\section*{Fokker--Planck equation for an arbitrary discretisation convention}

A Langevin equation
\begin{equation}\label{eq:sde}
dx=a(x)\,dt+b(x)\,dW
\end{equation}
with a state-dependent noise amplitude $b$ defines a process once we say at which point of each time step $b$ is evaluated. On this page we take that point to be $x+\alpha\,dx$, find the equivalent It\^o equation, and derive the Fokker--Planck equation from it. We then extend the result to several variables and apply it to the carrier number in a model silicon photoconductor.

\subsection*{1. Premises and notation}

Primes denote derivatives with respect to $x$, and angle brackets denote averages over the noise. The premises are the following.

\begin{enumerate}
\item $W(t)$ is a standard Wiener process. On a grid $t_n=n\Delta t$ covering a fixed interval $0\le t\le T$, its increments $\Delta W_n=W(t_{n+1})-W(t_n)$ are independent Gaussian variables with
\begin{equation}\label{eq:wiener}
\langle\Delta W\rangle=0,\qquad \langle\Delta W^2\rangle=\Delta t,\qquad \langle\Delta W^4\rangle=3\Delta t^2 .
\end{equation}
\item The initial value $x_0$ is independent of $W$ and has a finite second moment.
\item The functions $a$ and $b$ do not depend on time. They are smooth and bounded on the real line, and each of their derivatives is bounded.
\item For a fixed $\alpha$ with $0\le\alpha\le1$, Eq.~\eqref{eq:sde} means the limit $\Delta t\to0$ of the scheme
\begin{equation}\label{eq:scheme}
\Delta x_n=a(x_n)\,\Delta t+b(x_n+\alpha\,\Delta x_n)\,\Delta W_n,
\qquad x_{n+1}=x_n+\Delta x_n .
\end{equation}
\item The limiting process has a probability density $P(x,t)$ that is continuously differentiable once in $t$ and twice in $x$.
\end{enumerate}

The choices $\alpha=0$, $1/2$ and $1$ are called the It\^o, Stratonovich and H\"anggi--Klimontovich conventions. They evaluate $b$ at the start, the midpoint and the end of the step.

For a random quantity $X$ we write $X=O(\Delta t^p)$ when, for each $q\ge1$, the norm $\langle|X|^q\rangle^{1/q}$ is bounded by a constant times $\Delta t^p$, uniformly in the starting point of the step. In this notation $\Delta W=O(\Delta t^{1/2})$. The interval contains $T/\Delta t$ steps, so a remainder $O(\Delta t^{3/2})$ in each step adds up to $O(\Delta t^{1/2})$ and vanishes in the limit. We therefore have to keep all terms up to order $\Delta t$, including those in $\Delta W^2$.

\subsection*{2. Solving one step}

For $\alpha>0$ the unknown $\Delta x$ stands on both sides of Eq.~\eqref{eq:scheme}, so we first make sure that the step is defined. Let $L=\sup|b'|$. As a function of $\Delta x$, the right-hand side has Lipschitz constant at most $\alpha L|\Delta W|$. For $L|\Delta W|\le1/2$ it is a contraction, and the Banach fixed-point theorem gives a unique solution.

We complete the definition of the scheme by replacing any increment with $L|\Delta W|>1/2$ by zero. By the Gaussian tail bound, this happens in a given step with probability at most $2\exp[-1/(8L^2\Delta t)]$. The bound falls faster than any power of $\Delta t$, so the change made by the replacement can be absorbed in the remainders below.

Since $a$ and $b$ are bounded, Eq.~\eqref{eq:scheme} gives
\begin{equation}
|\Delta x|\le\sup|a|\,\Delta t+\sup|b|\,|\Delta W|,
\end{equation}
and hence $\Delta x=O(\Delta t^{1/2})$. Taylor's theorem, with $b''$ bounded, then gives
\begin{equation}\label{eq:taylor}
b(x+\alpha\Delta x)=b+\alpha b'\Delta x+O(\Delta t),
\end{equation}
where functions without an argument are taken at the start of the step. Inserting this in Eq.~\eqref{eq:scheme} yields
\begin{equation}\label{eq:half}
\Delta x=a\,\Delta t+b\,\Delta W+\alpha b'\,\Delta x\,\Delta W+O(\Delta t^{3/2}).
\end{equation}
The first and third terms on the right are $O(\Delta t)$, so $\Delta x=b\,\Delta W+O(\Delta t)$. We substitute this into the third term, where the error is multiplied by $\Delta W$ and becomes $O(\Delta t^{3/2})$. The step is now explicit:
\begin{equation}\label{eq:step}
\Delta x=a\,\Delta t+b\,\Delta W+\alpha\,bb'\,\Delta W^2+R,
\qquad R=O(\Delta t^{3/2}).
\end{equation}

The term in $\Delta W^2$ has the mean $\alpha bb'\Delta t$, which is of the same order as the drift term. It arises because the amplitude $b(x+\alpha\Delta x)$ is correlated with the increment that it multiplies. No convention is needed for the drift: evaluating $a$ at $x+\alpha\Delta x$ would change the step by $\alpha a'\Delta x\,\Delta t$ to leading order, which is $O(\Delta t^{3/2})$ and belongs to $R$.

\subsection*{3. The equivalent It\^o equation}

Define the shifted drift
\begin{equation}\label{eq:A}
A(x)=a(x)+\alpha\,b(x)b'(x).
\end{equation}
We write $\Delta W^2=\Delta t+(\Delta W^2-\Delta t)$ in Eq.~\eqref{eq:step} and add up the first $n$ steps:
\begin{equation}\label{eq:sum}
x_n=x_0+\sum_{m<n}\bigl[A(x_m)\,\Delta t+b(x_m)\,\Delta W_m\bigr]+E_n,
\end{equation}
\begin{equation}\label{eq:E}
E_n=\alpha\sum_{m<n}b(x_m)b'(x_m)\,(\Delta W_m^2-\Delta t)+\sum_{m<n}R_m .
\end{equation}

To show that $E_n$ vanishes in the limit, square the first sum in Eq.~\eqref{eq:E} and average. In each cross term, the factor $\Delta W_m^2-\Delta t$ with the later index has zero mean and is independent of all the other factors, so the cross terms drop out. For the diagonal terms, Eq.~\eqref{eq:wiener} gives
\begin{equation}
\bigl\langle(\Delta W^2-\Delta t)^2\bigr\rangle=3\Delta t^2-2\Delta t^2+\Delta t^2=2\Delta t^2 .
\end{equation}
There are at most $T/\Delta t$ diagonal terms, so the first contribution to $E_n$ has a mean square of at most $2\alpha^2T\Delta t\,\sup(bb')^2$. The sum of the remainders is $O(\Delta t^{1/2})$ by the triangle inequality. Together these give $\langle E_n^2\rangle\le C\Delta t$, with a constant $C$ independent of $n$ and $\Delta t$.

Without $E_n$, Eq.~\eqref{eq:sum} is the Euler--Maruyama scheme for an It\^o equation with drift $A$ and amplitude $b$. Let $y_n$ be the solution of that scheme with the same initial value and the same increments, and put $d_n=x_n-y_n$. Subtracting the two schemes gives
\begin{equation}
d_n=\sum_{m<n}\bigl[A(x_m)-A(y_m)\bigr]\Delta t+\sum_{m<n}\bigl[b(x_m)-b(y_m)\bigr]\Delta W_m+E_n .
\end{equation}
The square of a sum of three terms is at most three times the sum of their squares. We bound the first term by the Cauchy--Schwarz inequality, using $K=\sup|A'|$, which is finite by premise 3. In the second term the cross products again average to zero. The result is
\begin{equation}
\langle d_n^2\rangle\le3C\Delta t+3(TK^2+L^2)\,\Delta t\sum_{m<n}\langle d_m^2\rangle ,
\end{equation}
and the discrete Gr\"onwall inequality turns it into
\begin{equation}
\langle d_n^2\rangle\le3C\Delta t\,\exp\bigl[3(TK^2+L^2)T\bigr].
\end{equation}

The two schemes thus have the same mean-square limit. For Lipschitz coefficients and an initial value with finite second moment, the Euler--Maruyama scheme converges in mean square to the solution of its It\^o equation. Equation~\eqref{eq:sde} in convention $\alpha$ is therefore the same process as
\begin{equation}\label{eq:ito}
dx=\bigl(a+\alpha\,bb'\bigr)\,dt+b\,dW\qquad\text{(It\^o)}.
\end{equation}

\subsection*{4. The Fokker--Planck equation}

The increment $\Delta W_n$ is independent of $x_n$. Averaging Eq.~\eqref{eq:step} and its powers at a fixed starting point $x$ therefore gives
\begin{equation}\label{eq:moments}
\begin{aligned}
\langle\Delta x\rangle_x&=A\,\Delta t+O(\Delta t^{3/2}),\\
\langle\Delta x^2\rangle_x&=b^2\,\Delta t+O(\Delta t^{3/2}),\\
\langle|\Delta x|^3\rangle_x&=O(\Delta t^{3/2}).
\end{aligned}
\end{equation}
At order $\Delta t$, the convention enters the first moment and leaves the second unchanged.

Let $\varphi(x)$ be a smooth test function that vanishes outside a bounded interval. We expand it to second order in $\Delta x$ and bound the Taylor remainder by the third moment:
\begin{equation}
\bigl\langle\varphi(x+\Delta x)-\varphi(x)\bigr\rangle_x
=\Bigl(A\varphi'+\tfrac12b^2\varphi''\Bigr)\Delta t+O(\Delta t^{3/2}).
\end{equation}
Next we average over the starting point, sum over the steps up to time $t$, and let $\Delta t\to0$. Both $\varphi$ and $A\varphi'+\tfrac12b^2\varphi''$ are bounded Lipschitz functions, so the mean-square convergence of Section 3 carries over to their averages:
\begin{equation}
\langle\varphi(x(t))\rangle-\langle\varphi(x_0)\rangle
=\int_0^t\Bigl\langle A\varphi'+\tfrac12b^2\varphi''\Bigr\rangle_{t_1}\,dt_1 .
\end{equation}
By premise 5 the averages are integrals over $P$, and we may differentiate with respect to $t$:
\begin{equation}
\int\varphi\,\partial_tP\,dx=\int\Bigl(A\varphi'+\tfrac12b^2\varphi''\Bigr)P\,dx .
\end{equation}
We integrate the first term on the right by parts once and the second term twice. The boundary terms vanish with $\varphi$, which leaves
\begin{equation}
\int\varphi\,\Bigl[\partial_tP+\partial_x(AP)-\tfrac12\partial_x^2(b^2P)\Bigr]dx=0 .
\end{equation}
The bracket is continuous and $\varphi$ is arbitrary, so the bracket is zero. Under premises 1 to 5 the density obeys
\begin{equation}\label{eq:fp}
\boxed{\;\frac{\partial P}{\partial t}
=-\frac{\partial}{\partial x}\Bigl[\bigl(a+\alpha\,bb'\bigr)P\Bigr]
+\frac12\frac{\partial^2}{\partial x^2}\bigl[b^2P\bigr]\;}
\end{equation}

\subsection*{5. Consequences in one variable}

\paragraph{Probability current.} Equation~\eqref{eq:fp} is a continuity equation, $\partial_tP=-\partial_xJ$, with $J=AP-\tfrac12\partial_x(b^2P)$. Expanding the derivative, and taking $b>0$ for the second form, we find
\begin{equation}\label{eq:J}
J=aP-(1-\alpha)\,bb'P-\tfrac12b^2\partial_xP
=aP-\tfrac12\,b^{2\alpha}\,\partial_x\bigl(b^{2-2\alpha}P\bigr).
\end{equation}
The three named conventions differ in how many factors of $b$ stand inside the derivative:
\begin{equation}
J=\begin{cases}
aP-\tfrac12\,\partial_x(b^2P), & \alpha=0\ \text{(It\^o)},\\[2pt]
aP-\tfrac12\,b\,\partial_x(bP), & \alpha=1/2\ \text{(Stratonovich)},\\[2pt]
aP-\tfrac12\,b^2\,\partial_xP, & \alpha=1\ \text{(H\"anggi--Klimontovich)}.
\end{cases}
\end{equation}
The last line is Fick's law with drift $a$ and diffusion coefficient $b^2/2$. For constant $b$ the three lines coincide.

\paragraph{Stationary density.} Put $Q=b^{2-2\alpha}P$. The condition $J=0$ in Eq.~\eqref{eq:J} becomes $Q'=2aQ/b^2$, which integrates to
\begin{equation}\label{eq:stat}
P_{\mathrm s}(x)\propto b(x)^{2\alpha-2}\exp\int^x\frac{2a(y)}{b(y)^2}\,dy .
\end{equation}
This is a stationary density whenever it can be normalised. At fixed $a$ and $b$, raising $\alpha$ multiplies it by a power of $b$ and moves weight towards larger noise amplitude.

\paragraph{Changing the convention.} The process depends on $a$ and $\alpha$ through the combination $A$. A drift $a_\alpha$ in convention $\alpha$ and a drift $a_\beta$ in convention $\beta$, with the same $b$, thus describe the same process if
\begin{equation}\label{eq:convert}
a_\beta=a_\alpha+(\alpha-\beta)\,bb' .
\end{equation}

\paragraph{Changing the variable.} Let $y=f(x)$ with $f$ smooth and $f'>0$. It\^o's formula applied to Eq.~\eqref{eq:ito} gives $y$ the It\^o drift $f'A+\tfrac12b^2f''$ and the amplitude $\tilde b=f'b$. To return to convention $\alpha$ we subtract $\alpha\tilde b\,d\tilde b/dy=\alpha(b^2f''+f'bb')$, which leaves the drift
\begin{equation}
\tilde a=f'a+\bigl(\tfrac12-\alpha\bigr)b^2f'' .
\end{equation}
For $\alpha=1/2$ the last term vanishes, so the Stratonovich convention obeys the ordinary chain rule.

\subsection*{6. Several variables}

Let $x$ have components $x_i$, driven by independent Wiener processes $W_j$ through a matrix $b_{ij}(x)$. Repeated indices are summed, $\partial_k=\partial/\partial x_k$, and the premises apply to each component. The scheme is
\begin{equation}
\Delta x_i=a_i(x)\,\Delta t+b_{ij}(x+\alpha\Delta x)\,\Delta W_j,
\qquad\langle\Delta W_j\Delta W_l\rangle=\delta_{jl}\,\Delta t .
\end{equation}
The contraction argument of Section 2 holds with vector and matrix norms in place of absolute values. In Eq.~\eqref{eq:taylor} the correction becomes $\alpha(\partial_kb_{ij})\Delta x_k$, and we insert $\Delta x_k=b_{kl}\Delta W_l+O(\Delta t)$ in it:
\begin{equation}
\Delta x_i=a_i\Delta t+b_{ij}\Delta W_j
+\alpha\,b_{kl}(\partial_kb_{ij})\,\Delta W_l\Delta W_j+O(\Delta t^{3/2}).
\end{equation}
The difference $\Delta W_l\Delta W_j-\delta_{lj}\Delta t$ has zero mean. Its mean square is $2\Delta t^2$ for $l=j$ and $\Delta t^2$ for $l\ne j$. The estimates of Section 3 therefore apply, and the product may be replaced by $\delta_{lj}\Delta t$. The It\^o drift is
\begin{equation}\label{eq:shift}
A_i=a_i+\alpha s_i,\qquad s_i=b_{kj}\,\partial_kb_{ij},
\end{equation}
so the Stratonovich shift is $\tfrac12b_{kj}\partial_kb_{ij}$.

The second moments are $\langle\Delta x_i\Delta x_k\rangle_x=B_{ik}\Delta t+O(\Delta t^{3/2})$, with $B_{ik}=b_{ij}b_{kj}$. The test-function argument of Section 4 then gives
\begin{equation}\label{eq:fpmulti}
\partial_tP=-\partial_i\Bigl[\bigl(a_i+\alpha\,b_{kj}\partial_kb_{ij}\bigr)P\Bigr]
+\tfrac12\,\partial_i\partial_k\bigl[B_{ik}P\bigr].
\end{equation}
By the product rule $\partial_kB_{ik}=s_i+u_i$, where $u_i=b_{ij}\partial_kb_{kj}$. The current is consequently
\begin{equation}
J_i=a_iP-\tfrac12B_{ik}\,\partial_kP+\Bigl[\bigl(\alpha-\tfrac12\bigr)s_i-\tfrac12u_i\Bigr]P .
\end{equation}
For $\alpha=1/2$ this equals $a_iP-\tfrac12b_{ij}\partial_k(b_{kj}P)$. For $\alpha=1$ it takes the form of Fick's law if $s_i=u_i$, a condition that is met in one variable but need not be met in several.

As an example, take two variables, a constant $\kappa\ne0$, and
\begin{equation}
b=\begin{pmatrix}\cos\kappa x_1&-\sin\kappa x_1\\ \sin\kappa x_1&\cos\kappa x_1\end{pmatrix}.
\end{equation}
Here $B$ is the unit matrix, while Eq.~\eqref{eq:shift} gives $s=(0,\kappa)$ and hence $u=(0,-\kappa)$. Choosing the unit matrix for $b$ itself gives the same $B$ with $s=0$. For $\alpha\ne0$, the drift $a_i$ and the matrix $B_{ik}$ are thus not enough to fix the process.

\subsection*{7. Illustration: carrier number in a silicon photoconductor}

\paragraph{From rates to a Langevin equation.} Let $N$ be the number of electron--hole pairs in the sample. We model it as a Markov jump process in which $N$ rises by one at the generation rate $g(N)$ and falls by one at the recombination rate $r(N)$. To first order in $\Delta t$, the change of $N$ has mean $(g-r)\Delta t$ and mean square $(g+r)\Delta t$.

We define the diffusion model as the continuous process with these same two moments. Comparison with Eq.~\eqref{eq:moments} gives $A=g-r$ and $b^2=g+r$, so that $bb'=(g'+r')/2$, with primes now denoting derivatives with respect to $N$. By Eq.~\eqref{eq:convert}, the model is written in convention $\alpha$ as
\begin{equation}\label{eq:gr}
dN=\Bigl[g-r-\frac{\alpha}{2}\,(g'+r')\Bigr]dt+\sqrt{g+r}\;dW .
\end{equation}

We assume a constant generation rate $g=G$ and a recombination rate $r=N/\tau$ with constant lifetime $\tau$, and put $N_0=G\tau$. In the stationary state of the jump process, the probabilities $p_N$ satisfy the balance $Gp_{N-1}=(N/\tau)p_N$. Its solution is the Poisson distribution $p_N=e^{-N_0}N_0^N/N!$, whose mean and variance both equal $N_0$.

\paragraph{Omitting the correction.} To measure the effect of the convention, we keep the drift $a=g-r$ without the correction in Eq.~\eqref{eq:gr} and read the equation in convention $\alpha$. With $z=N+N_0$ we have $a=(2N_0-z)/\tau$, $b^2=z/\tau$ and $bb'=1/(2\tau)$. Equation~\eqref{eq:ito} becomes
\begin{equation}\label{eq:z}
dz=\frac{\nu/2-z}{\tau}\,dt+\sqrt{\frac z\tau}\;dW\quad\text{(It\^o)},
\qquad\nu=4N_0+\alpha .
\end{equation}

These coefficients are unbounded, and $b$ is not smooth at $z=0$. On any closed bounded interval inside $z>0$, however, they agree with functions that satisfy premise 3, so the derivation holds until the process leaves that interval. By Feller's criterion for the square-root process, $z=0$ is not reached when $\nu\ge1$, and the linear growth bound on the coefficients excludes escape to infinity in finite time. For $\nu\ge1$ the interval can therefore be enlarged to the whole half-line $z>0$.

The drift shift can be checked here without a Taylor expansion. For $z>0$ and $\Delta t<\tau$, Eq.~\eqref{eq:scheme} leads to a quadratic equation for $\sqrt{z+\alpha\Delta z}$ with one positive root, which gives
\begin{equation}
\Delta z=a\,\Delta t+\frac{\alpha\,\Delta W^2}{2\tau}
+\frac{\Delta W}{\sqrt\tau}\sqrt{z+\alpha a\,\Delta t+\frac{\alpha^2\Delta W^2}{4\tau}} .
\end{equation}
The last term is odd in $\Delta W$ and averages to zero. Hence $\langle\Delta z\rangle_z=[a+\alpha/(2\tau)]\Delta t$, in agreement with Eq.~\eqref{eq:A}.

In Eq.~\eqref{eq:stat} the integrand is $2a/b^2=4N_0/z-2$ and the prefactor is proportional to $z^{\alpha-1}$. After normalisation, the stationary density is the gamma distribution
\begin{equation}\label{eq:gamma}
P_{\mathrm s}(z)=\frac{2^\nu}{\Gamma(\nu)}\,z^{\nu-1}e^{-2z},
\end{equation}
with mean $\nu/2$ and variance $\nu/4$. Returning to $N=z-N_0$, we obtain
\begin{equation}\label{eq:meanvar}
\langle N\rangle=N_0+\frac\alpha2,\qquad
\operatorname{Var}N=N_0+\frac\alpha4 .
\end{equation}
The diffusion model extends down to $N=-N_0$. The probability that it assigns to negative carrier numbers is the integral of Eq.~\eqref{eq:gamma} over $0<z<N_0$,
\begin{equation}\label{eq:neg}
w_-=\frac{\gamma(\nu,2N_0)}{\Gamma(\nu)},
\end{equation}
where $\gamma$ is the lower incomplete gamma function.

\paragraph{Numbers.} The sample, at $300$~K, absorbs a power $P_{\mathrm{abs}}=2.0 \times 10^{-11}$~W of light with photon energy $E_{\mathrm{ph}}=1.5$~eV. This energy exceeds the silicon band gap of $1.12$~eV at that temperature (compiled value, Wing 2021). We assume that each absorbed photon creates one pair, that there is no other generation, and that the lifetime is $\tau=100$~ns. The results below belong to the model with these assumptions.

The generation rate is $G=P_{\mathrm{abs}}/E_{\mathrm{ph}}=8.32 \times 10^{7}$~s$^{-1}$, so $N_0=8.32$. Then $\nu\ge4N_0=33.3$, and the condition $\nu\ge1$ is met in each convention. Equations~\eqref{eq:meanvar} and \eqref{eq:neg} give the following values for the uncorrected drift $a=g-r$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Description & $\alpha$ & $\langle N\rangle$ & $\operatorname{Var}N$ & $w_-$\\
\hline
Jump process & -- & $8.32$ & $8.32$ & $0$\\
It\^o & $0$ & $8.32$ & $8.32$ & $2.1 \times 10^{-4}$\\
Stratonovich & $1/2$ & $8.57$ & $8.45$ & $1.5 \times 10^{-4}$\\
H\"anggi--Klimontovich & $1$ & $8.82$ & $8.57$ & $1.0 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

The It\^o reading reproduces the mean and variance of the jump process. The other readings raise the mean by the fraction $\alpha/(2N_0)$, which is $3.0$\,\% for Stratonovich and $6.0$\,\% for H\"anggi--Klimontovich. In the mean, this is equivalent to an extra generation rate $\alpha/(2\tau)$, or to an extra absorbed power $\alpha E_{\mathrm{ph}}/(2\tau)$ of $6.0 \times 10^{-13}$~W and $1.2 \times 10^{-12}$~W respectively. The correction in Eq.~\eqref{eq:gr} subtracts this same rate $\alpha/(2\tau)$ from the drift. With it, each convention yields the It\^o row of the table, $\langle N\rangle=\operatorname{Var}N=8.32$.

Compared with the Poisson probabilities $p_N$ of the jump process (points), the stationary densities of Eq.~\eqref{eq:gamma} for the uncorrected drift (curves) have nearly the same shape, plotted here against $N=z-N_0$ for $N_0=8.32$. The It\^o curve follows the points closely, while the Stratonovich and H\"anggi--Klimontovich curves are displaced towards larger $N$, by $\alpha/2$ in the mean. With the correction in Eq.~\eqref{eq:gr}, all three would coincide with the It\^o curve.

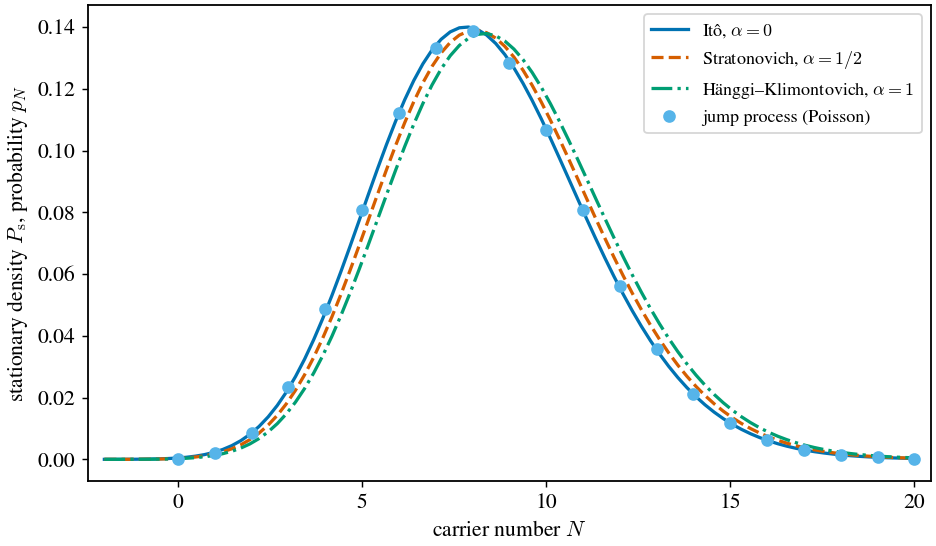

